# Temporal majority sampling: how wide a transient it rejects, and what it costs in speed

A data node carries the waveform $d(t)$. Two delay elements produce copies of it, so that three versions exist:

$$y_i(t)=d(t-iD),\qquad i=0,1,2 .$$

Three edge-triggered storage elements capture $y_0,y_1,y_2$ at the same clock edge, and a voter outputs the value that at least two of them hold. The three elements, the delays and the voter together are called the temporal latch.

The following premises hold throughout.

- The delay elements shift a waveform by $D$ or $2D$ without changing its shape.
- The clock reaches all storage elements at the same instant, with period $T$.
- A transient is one interval of length $w$ during which $d$ may carry a wrong value. Outside that interval, $d$ is what it would have been without the transient.
- At most one transient acts on the samples of a given clock edge, and no other fault is present.

Cover each solution until you have made the prediction that the problem asks for.

## Problem 1. Three ideal samples

An ideal storage element reads its input at a single instant. Show that the temporal latch outputs the correct value for every transient with $w<D$, whenever the transient starts. Assume that $d$ without the transient has the correct value at all three sampling instants.

**Predict first:** at which three instants is the node $d$ itself being read?

### Solution

At the clock edge $t=kT$, element $i$ reads $y_i(kT)=d(kT-iD)$. One edge therefore reads the node at three instants:

$$s_2=kT-2D,\qquad s_1=kT-D,\qquad s_0=kT .$$

Let the transient occupy $u\le t\le u+w$. If it covered two different sampling instants, their separation could not exceed $w$. The smallest separation is $D$, so covering two of them requires $w\ge D$.

For $w<D$ the transient thus covers at most one instant. At most one vote is wrong, at least two are right, and the voter outputs the correct value:

$$\boxed{w<D\ \Rightarrow\ \text{the transient is rejected}}$$

The starting time $u$ dropped out of the argument, so the result holds for every arrival time.

## Problem 2. Just past the threshold

Keep the ideal samples and take the worst case, in which the transient inverts $d$ during its whole length. For one clock edge, find the total length $V$ of the set of starting times $u$ that make the vote wrong. Compare it with a single ideal storage element.

**Predict first:** when $w$ grows past $D$, does $V$ jump to a finite value or grow from zero?

### Solution

The transient covers an instant $s$ when $s-w\le u\le s$. For a single storage element the harmful starting times therefore have total length $w$.

For the temporal latch, two votes must be wrong. A transient that covers $s_2$ and $s_0$ also covers $s_1$, which lies between them. It suffices to treat the neighbouring pairs:

- $s_2$ and $s_1$ are both covered when $s_1-w\le u\le s_2$;
- $s_1$ and $s_0$ are both covered when $s_0-w\le u\le s_1$.

Each range has length $w-D$ if $w\ge D$ and is empty otherwise. The second range is the first one shifted by $D$, so they do not overlap as long as $w-D\le D$. In that case the lengths add to $2(w-D)$.

For $w>2D$ the ranges overlap and merge into $s_1-w\le u\le s_1$, which has length $w$. Altogether:

$$V(w)=\begin{cases}0, & w\le D\\[2pt] 2(w-D), & D<w\le 2D\\[2pt] w, & w>2D\end{cases}$$

So $V$ grows from zero with slope 2. The threshold of Problem 1 is sharp, because for every $w>D$ some starting times do make the vote wrong.

At $w=3D/2$, for example, $V=D$, which is two thirds of the single element's $3D/2$. From $w=2D$ onward, $V$ equals the single element's value, and the three samples no longer reduce the number of harmful starting times.

For which transient widths does the temporal latch have fewer harmful starting times than a single storage element? The plot shows their total length $V$ per clock edge against $w$, both in units of $D$, for ideal samples and a transient that inverts $d$ during its whole length. The latch's curve stays at zero up to $w=D$, then climbs twice as steeply as the single element's line and joins it at $w=2D$, so the advantage is confined to widths below $2D$.

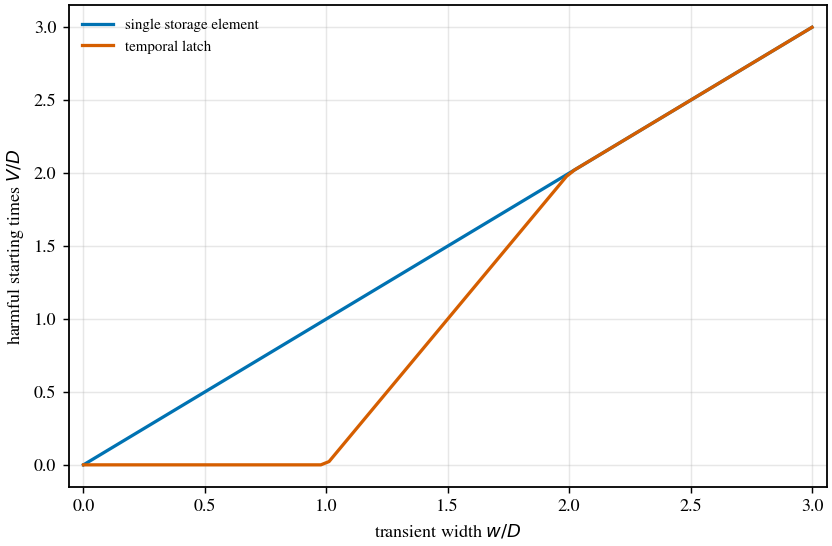

## Problem 3. Samples that take time

A real storage element needs a steady input from $t_s$ before the clock edge (setup time) until $t_h$ after it (hold time), with $t_s,t_h\ge 0$. If a transient touches this aperture, the element may store either value. How must the condition $w<D$ change?

**Predict first:** is the required spacing increased by $t_s$, by $t_h$, by their sum, or by twice their sum?

### Solution

Referred to the node $d$, the aperture of sample $i$ extends from $s_i-t_s$ to $s_i+t_h$. The transient touches it when it starts no later than the aperture's end and ends no earlier than the aperture's beginning:

$$s_i-t_s-w\le u\le s_i+t_h .$$

This range of starting times has length

$$W=w+t_s+t_h .$$

In the ideal case the range was $s_i-w\le u\le s_i$, with length $w$. The new range has length $W$ and its end is moved by $t_h$, equally for all three samples. The whole of Problem 2 therefore carries over with $w$ replaced by $W$, and $V$ now measures the starting times that *may* make the vote wrong.

The transient is rejected for every starting time if

$$\boxed{D>w+t_s+t_h}$$

The sum enters once. In the tightest case, the transient must bridge the gap from the end of one aperture to the beginning of the next, and that gap is $D-t_s-t_h$.

## Problem 4. The clock period

The output of one temporal latch feeds combinational logic, and the logic feeds the data node of the next temporal latch. Let

- $t_q$ be the longest time from the clock edge to a settled storage output, including the case in which a transient touched the aperture;
- $t_v$ be the longest voter delay;
- $t_l$ be the longest logic delay.

Find the smallest period for which all three samples see settled data.

**Predict first:** which of the three copies sets the limit, and does $D$ enter once or twice?

### Solution

Put the launching edge at $t=0$ and the capturing edge at $t=T$. Follow the signal:

1. The storage outputs are settled at $t_q$.
2. The voted output is settled at $t_q+t_v$.
3. The next data node is settled at $t_q+t_v+t_l$.
4. Copy $i$ of that node is settled at $t_q+t_v+t_l+iD$.

Each copy must be steady from $T-t_s$ onward, which gives three conditions:

$$t_q+t_v+t_l+iD\le T-t_s,\qquad i=0,1,2 .$$

The copy with the longest delay, $i=2$, gives the strictest one:

$$\boxed{T\ge t_q+t_l+2D+t_s+t_v}$$

The spacing enters twice because the oldest sample looks back by $2D$.

There is also a condition at the other end of the aperture. Let $c$ be the shortest time from a clock edge to a change at the next data node. Copy $i$ then changes no earlier than $c+iD$ after the edge. The undelayed copy is the strictest case, and it requires $c\ge t_h$. This condition contains neither $T$ nor $D$.

## Problem 5. Can one $D$ be saved?

A majority needs two correct votes. Someone proposes a shorter period, at which copies 0 and 1 see settled data while copy 2 does not. Examine the proposal for a transient with $W<D$.

**Predict first:** without a transient, is the vote right? With one, is the circuit better or worse than a single storage element?

### Solution

The proposal means

$$t_q+t_v+t_l+t_s+D\le T<t_q+t_v+t_l+t_s+2D .$$

Without a transient, copies 0 and 1 are right and outvote copy 2, so the output is correct.

Now consider a clock edge at which copy 2 stores a wrong value because its data arrived late. One more wrong vote spoils the result. A transient can supply it by touching the aperture of sample 0 or that of sample 1. Each aperture has a range of starting times of length $W$, and the ranges are displaced by $D>W$, so they do not overlap. Their total length is

$$V_{\text{late}}=2W .$$

A single storage element has $W$. At such an edge the shortened circuit has twice as many harmful starting times as the single element, although the spacing satisfies the condition of Problem 3. The late sample has used up the one error that the majority can absorb. To guarantee rejection, all three samples must see settled data, and the full $2D$ stays in the period.

## Problem 6. Width against speed

Combine Problems 3 and 4. (a) For a prescribed period $T$, which transient widths can be rejected if $D$ may be chosen freely? (b) What fraction of the clock frequency is lost relative to a stage with single storage elements and the same $t_q$, $t_l$ and $t_s$?

**Predict first:** by how much must the period grow for each additional picosecond of transient width?

### Solution

**(a)** Abbreviate $t_1=t_q+t_v+t_l+t_s$. The spacing must satisfy two conditions at once:

$$w+t_s+t_h<D\le\frac{T-t_1}{2}.$$

A suitable $D$ exists exactly when the left side is smaller than the right side. This gives

$$\boxed{w<w_{\max}=\frac{T-t_1}{2}-t_s-t_h}$$

Solved for the period, the same condition reads $T>t_1+2(w+t_s+t_h)$. Each additional picosecond of width raises this bound by two picoseconds.

**(b)** The unprotected stage has neither voter nor delays, so its shortest period is $T_0=t_q+t_l+t_s$. The protected stage has $T_{\min}=T_0+t_v+2D$. The lost fraction of frequency is

$$\lambda=1-\frac{1/T_{\min}}{1/T_0}=\frac{t_v+2D}{T_0+t_v+2D}.$$

A longer logic path enlarges the denominator and leaves the numerator unchanged. For fixed $D$ and $t_v$, the fractional loss therefore falls as $t_l$ grows.

## Problem 7. A bulk CMOS latch and a long transient

Apply the results to a model of a temporal latch in 130 nm bulk CMOS. The transient at its data node lasts $w=$ 400 ps. The timing values below are assumed parameters of the model, so the results belong to the model.

| Assumed quantity | Symbol | Value |
|---|---|---|
| Setup time | $t_s$ | 40 ps |
| Hold time | $t_h$ | 20 ps |
| Clock to storage output | $t_q$ | 120 ps |
| Voter delay | $t_v$ | 100 ps |
| Longest logic delay | $t_l$ | 1500 ps |
| Shortest clock-to-data-node time | $c$ | 150 ps |

(a) A first design uses $D=$ 420 ps. Does it reject the transient?
(b) A second design uses $D=$ 500 ps. Find its shortest period and its loss of frequency.
(c) The system is to run at $T=$ 2.5 ns. Can any choice of $D$ protect it from this transient?

**Predict first:** the spacing in (a) exceeds $w$. Is that enough?

### Solution

**(a)** The ideal-sample condition $w<D$ is met. The storage elements have apertures, however, and the relevant length is

$$W=w+t_s+t_h=\text{460 ps}.$$

This exceeds the spacing, so rejection is not guaranteed. Since $D<W<2D$, the total length of the dangerous starting times per clock edge is

$$V=2(W-D)=\text{80 ps}.$$

The shortest period of this design is 2.60 ns. The dangerous starting times of one edge lie within the range of length $W$ that belongs to its middle sample. Because $W<T$, the ranges of successive edges do not overlap. For a transient that starts at a uniformly random time, the probability of a possibly wrong vote is then $V/T=$ 3.08%. A single storage element at its own shortest period has $W/T_0=$ 27.7%.

**(b)** The second spacing exceeds $W$ by 40 ps, so the transient is rejected for every starting time. The shortest period is

$$T_{\min}=t_q+t_l+2D+t_s+t_v=\text{2.76 ns},$$

which corresponds to a clock frequency of 0.362 GHz. The unprotected stage has $T_0=$ 1.66 ns, or 0.602 GHz. The loss of frequency is $\lambda=$ 39.9%.

Of the added time, the two spacings contribute 1000 ps and the voter 100 ps. The hold condition $c\ge t_h$ is met by the assumed values.

**(c)** At the prescribed period, Problem 6 gives

$$w_{\max}=\frac{T-t_1}{2}-t_s-t_h=\text{310 ps}.$$

The transient is longer than this, so no spacing protects the circuit at that period while all three samples see settled data. With the other values unchanged, the period must exceed

$$t_1+2W=\text{2.68 ns}.$$

The second design satisfies this bound. Its period lies above the bound by twice the margin that its spacing has over $W$.